\section*{Office hours: reading a Tafel pulse backwards}

\textbf{Student.} I have a pulse train for gold from a sulfite bath: 0.1 ms on, 2 ms off, at a pulse current density of 200 mA\,cm$^{-2}$. I want the Tafel slope and the double-layer capacitance from the potential trace. But the instrument records the total current, and the faradaic part is hidden in it. So the problem has no solution.

\textbf{Lecturer.} Cut the pulse short and look at the slope of the potential on both sides of the cut. Here are values made for this exercise and rounded as data are. Before each cut the train has become periodic again. The rate $a$ is the rise of the cathodic potential just before the cut, and $d$ is the magnitude of its fall just after.

\begin{center}
\begin{tabular}{ccc}
cut at $t_j$ (ms) & $a_j$ (V/ms) & $d_j$ (V/ms)\\ \hline
0.04 & 3.94 & 1.07\\
0.05 & 2.86 & 2.13\\
0.06 & 1.68 & 3.33
\end{tabular}
\end{center}

Each slope has an independent standard error $\sigma=$ 0.03 V/ms. The current density has a relative standard error of 1\,\%, common to all cuts. The times are taken as free of error.

\textbf{Student.} The trace contains the ohmic drop too. That spoils the slopes.

\textbf{Lecturer.} The ohmic drop is a constant resistance times the total current. The total current is constant before the cut and zero after it. The drop therefore makes a step at the cut and adds nothing to the slope on either side.

\subsection*{The model}

\textbf{Student.} Then state what you assume.

\textbf{Lecturer.} Cathodic current densities and cathodic overpotential $\eta$ count as positive. The electrode is uniform, the capacitance per area $C$ is constant, and the faradaic current density follows a Tafel law without a reverse reaction or a concentration change:
\begin{equation}
C\frac{d\eta}{dt}=i-i_F,\qquad i_F=i_0\,e^{\eta/b}.
\label{eq:model}
\end{equation}
Here $b$ is the Tafel slope per factor $e$ in current. During the pulse $i=i_p$. Differentiating the Tafel law gives $di_F/dt=(i_F/b)\,d\eta/dt$, so
\begin{equation}
\frac{di_F}{dt}=k\,i_F\left(1-\frac{i_F}{i_p}\right),\qquad k=\frac{i_p}{bC}.
\label{eq:ode}
\end{equation}
Separate the variables and start from $i_F(0)=i_s$, with $0<i_s<i_p$:
\begin{equation}
\ln\frac{i_F}{i_p-i_F}=kt-\Lambda,\qquad \Lambda=\ln\left(\frac{i_p}{i_s}-1\right).
\label{eq:logit}
\end{equation}
Solved for the current, this is the logistic rise
\begin{equation}
i_F(t)=\frac{i_p}{1+\left(i_p/i_s-1\right)e^{-i_pt/(bC)}}.
\label{eq:logistic}
\end{equation}

\textbf{Student.} I object to $i_s$. The circuit carries no current in the off-time, so the pulse starts from $i_F=0$, and your formula then stays at zero for good.

\textbf{Lecturer.} Zero total current is not zero faradaic current. With $i=0$, equation~\eqref{eq:model} reads $C\,d\eta/dt=-i_F$: the double layer discharges and feeds the reduction of gold. When the pulse begins, a finite current cannot change the charge of the double layer in no time. So $\eta$ is continuous, and $i_F$ with it. The value $i_s$ is what the discharge has left.

\subsection*{From slopes to parameters}

\textbf{Student.} Fine. How do the two slopes reveal $i_F$?

\textbf{Lecturer.} By the same continuity, $i_F$ has one value on both sides of the cut. Hence
\begin{equation}
a=\frac{i_p-i_F}{C},\qquad d=\frac{i_F}{C},\qquad a+d=\frac{i_p}{C},\qquad \frac{d}{a}=\frac{i_F}{i_p-i_F}.
\label{eq:slopes}
\end{equation}
The sum gives the capacitance. The ratio is the quantity whose logarithm is a straight line in equation~\eqref{eq:logit}.

\textbf{Student.} If the sum depends on $C$ alone, it must be the same at all three cuts.

\textbf{Lecturer.} The sums are 5.01 , 4.99 and 5.01 V/ms. A difference of two sums contains four slopes and has the standard error $2\sigma=$ 0.060 V/ms. The differences found are smaller, so the data agree with a constant $C$.

Now set $y_j=\ln(d_j/a_j)$, let $h=t_2-t_1=t_3-t_2$, and write $\bar y$ for the mean of the $y_j$ and $S$ for the mean of the sums $a_j+d_j$. An unweighted least-squares line through three equally spaced points gives
\begin{equation}
k=\frac{y_3-y_1}{2h},\qquad \Lambda=kt_2-\bar y .
\label{eq:fit}
\end{equation}
The parameters follow from equations~\eqref{eq:ode}, \eqref{eq:logit} and \eqref{eq:slopes}:
\begin{equation}
C=\frac{i_p}{S},\qquad b=\frac{S}{k},\qquad i_s=\frac{i_p}{1+e^{\Lambda}} .
\label{eq:inverse}
\end{equation}

The logarithms are $y_1=$ −1.30, $y_2=$ −0.295 and $y_3=$ 0.684. They give $k=$ 99.4 ms$^{-1}$ and $\Lambda=$ 5.27, while $S=$ 5.00 V/ms. So $b=$ 50.3 mV, $C=$ 0.400 F\,m$^{-2}$ and $i_s=$ 1.02 mA\,cm$^{-2}$.

\textbf{Student.} Two points fix a line. What did the middle one buy?

\textbf{Lecturer.} A test of straightness. The middle point lies 0.015 away from the mean of the outer two, and the standard error of that distance is 0.025. The data show no bend beyond their error.

\textbf{Student.} You never gave me $i_0$.

\textbf{Lecturer.} These data cannot. Add a constant $\eta_c$ to $\eta$ and multiply $i_0$ by $e^{-\eta_c/b}$: every current and every slope stays as it was. To find $i_0$ you would need the zero of the overpotential as a further datum.

\subsection*{How long does charging take?}

\textbf{Student.} At least the charging time is plain: $bC/i_p=1/k$, which is 0.0101 ms.

\textbf{Lecturer.} That is the time scale. The time at which half the pulse current is faradaic follows from equation~\eqref{eq:logit} with its left side zero:
\begin{equation}
t_{1/2}=\frac{\Lambda}{k}=\frac{bC}{i_p}\,\ln\left(\frac{i_p}{i_s}-1\right).
\label{eq:half}
\end{equation}
It is positive when $i_s<i_p/2$, and it is proportional to $bC/i_p$ if the ratio $i_p/i_s$ is held fixed. Here it is 0.05307 ms, a share of 53.1\,\% of the on-time. At the end of the pulse the faradaic share of the current has reached 99.1\,\%.

When in the pulse does the faradaic current take over from the charging of the double layer? The curve is equation~\eqref{eq:logistic} with the fitted $b$, $C$ and $i_s$ at $i_p=$ 200 mA\,cm$^{-2}$, and the points are $i_p\,d_j/(a_j+d_j)$ from the slopes at the three cuts. At $t=bC/i_p$ the faradaic current is still a small part of $i_p$, and it passes one half only at $t_{1/2}$, between the second and the third cut.

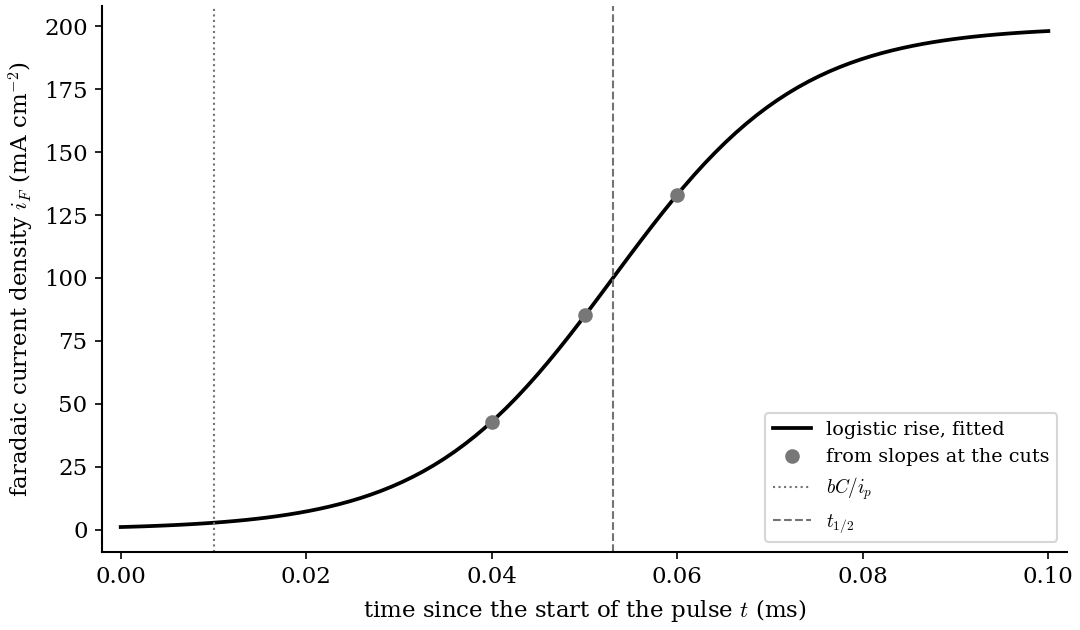

\subsection*{How the errors carry through}

\textbf{Student.} You read slopes to a few hundredths of a volt per millisecond and then take logarithms and exponentials. Why should I trust any digit?

\textbf{Lecturer.} Carry the errors through to first order. From $\delta y_j=\delta d_j/d_j-\delta a_j/a_j$,
\begin{equation}
\sigma_j^2=\sigma^2\left(\frac{1}{a_j^2}+\frac{1}{d_j^2}\right).
\label{eq:sigj}
\end{equation}
The first cut has the largest $\sigma_j$ of the three, because its $d_1$ is the smallest slope in the table.

Several results have errors of the form $A\,\delta k-\delta\bar y$ with some time $A$. Inserting $k$ and $\bar y$ and collecting the $\delta y_j$, which are independent, gives the variance
\begin{equation}
\Sigma^2(A)=\left(\frac{A}{2h}+\frac13\right)^2\sigma_1^2+\frac{\sigma_2^2}{9}+\left(\frac{A}{2h}-\frac13\right)^2\sigma_3^2 .
\label{eq:Sigma}
\end{equation}
For $\Lambda$ itself $A=t_2$, and the standard error is 0.093. Since $d\ln(1+e^\Lambda)/d\Lambda=1-i_s/i_p$,
\begin{equation}
\left(\frac{\sigma_{i_s}}{i_s}\right)^2=\left(\frac{\sigma_{i_p}}{i_p}\right)^2+\left(1-\frac{i_s}{i_p}\right)^2\Sigma^2(t_2).
\label{eq:eris}
\end{equation}

\textbf{Student.} So $i_s$ is uncertain by 9.3\,\%. Then the half-rise time, which contains $\Lambda$, must be just as poor.

\textbf{Lecturer.} No, because the errors of $\Lambda$ and $k$ are correlated. Write $t_{1/2}=t_2-\bar y/k$ and vary it:
\begin{equation}
\delta t_{1/2}=\frac{(t_2-t_{1/2})\,\delta k-\delta\bar y}{k},\qquad
\sigma_{t_{1/2}}=\frac{\Sigma(t_2-t_{1/2})}{k}.
\label{eq:erhalf}
\end{equation}
The lever arm is now the distance from the middle cut to the half-rise, not the distance back to $t=0$. The relative error is 0.24\,\%.

\textbf{Student.} And $b$? It needs $S$ and $k$, which come from the same slopes. You can't add their errors as if they were independent.

\textbf{Lecturer.} Right, so differentiate $\ln b=\ln S-\ln k$ with respect to each slope. With $Y=y_3-y_1$ and $c_1=-1$, $c_2=0$, $c_3=1$,
\begin{equation}
\left(\frac{\sigma_b}{b}\right)^2=\sigma^2\sum_{j=1}^{3}\left[\left(\frac{1}{3S}+\frac{c_j}{Ya_j}\right)^2+\left(\frac{1}{3S}-\frac{c_j}{Yd_j}\right)^2\right].
\label{eq:erb}
\end{equation}
The current density does not occur in $b=S/k$, so its calibration error does not enter. It does enter $C$. The mean $S$ contains six slopes, each with weight $1/3$, hence
\begin{equation}
\left(\frac{\sigma_C}{C}\right)^2=\left(\frac{\sigma_{i_p}}{i_p}\right)^2+\frac{2}{3}\,\frac{\sigma^2}{S^2}.
\label{eq:erC}
\end{equation}

\subsection*{A check from the off-time}

\textbf{Student.} You said that $i_s$ is what the discharge leaves. Then the off-time should predict it, and I can catch you out.

\textbf{Lecturer.} Try it, with the premise that equation~\eqref{eq:model} holds through the whole off-time. With $i=0$ it gives $d(1/i_F)/dt=1/(bC)$. In a periodic train the discharge must end at the $i_s$ from which the pulse began:
\begin{equation}
\frac{1}{i_s}=\frac{1}{i_F(t_{\mathrm{on}})}+\frac{t_{\mathrm{off}}}{bC}.
\label{eq:off}
\end{equation}
Multiply by $i_p$ and insert equation~\eqref{eq:logistic}. Then $1+e^\Lambda=1+e^{\Lambda-kt_{\mathrm{on}}}+kt_{\mathrm{off}}$, and
\begin{equation}
\Lambda_{\mathrm{per}}=\ln\frac{k\,t_{\mathrm{off}}}{1-e^{-kt_{\mathrm{on}}}} .
\label{eq:per}
\end{equation}

\textbf{Student.} That gives 5.29, against 5.27 from the line. They differ!

\textbf{Lecturer.} By 0.018. Compare that with the error of the difference, remembering that both values use the same $k$. The derivative of equation~\eqref{eq:per} is
\begin{equation}
g=\frac{d\Lambda_{\mathrm{per}}}{dk}=\frac1k-\frac{t_{\mathrm{on}}}{e^{kt_{\mathrm{on}}}-1},
\label{eq:g}
\end{equation}
so $\delta(\Lambda-\Lambda_{\mathrm{per}})=(t_2-g)\,\delta k-\delta\bar y$. The standard error is $\Sigma(t_2-g)=$ 0.076, which is larger than the difference. The off-time, which was not used in the fit, agrees with it.

\textbf{Student.} Then I'll write down the answer with its standard errors.

\begin{center}
\begin{tabular}{lcc}
quantity & value & standard error\\ \hline
$b$ (mV) & 50.3 & 1.0\\
$C$ (F\,m$^{-2}$) & 0.3997 & 0.0045\\
$i_s$ (mA\,cm$^{-2}$) & 1.02 & 0.10\\
$t_{1/2}$ (ms) & 0.05307 & 0.00013
\end{tabular}
\end{center}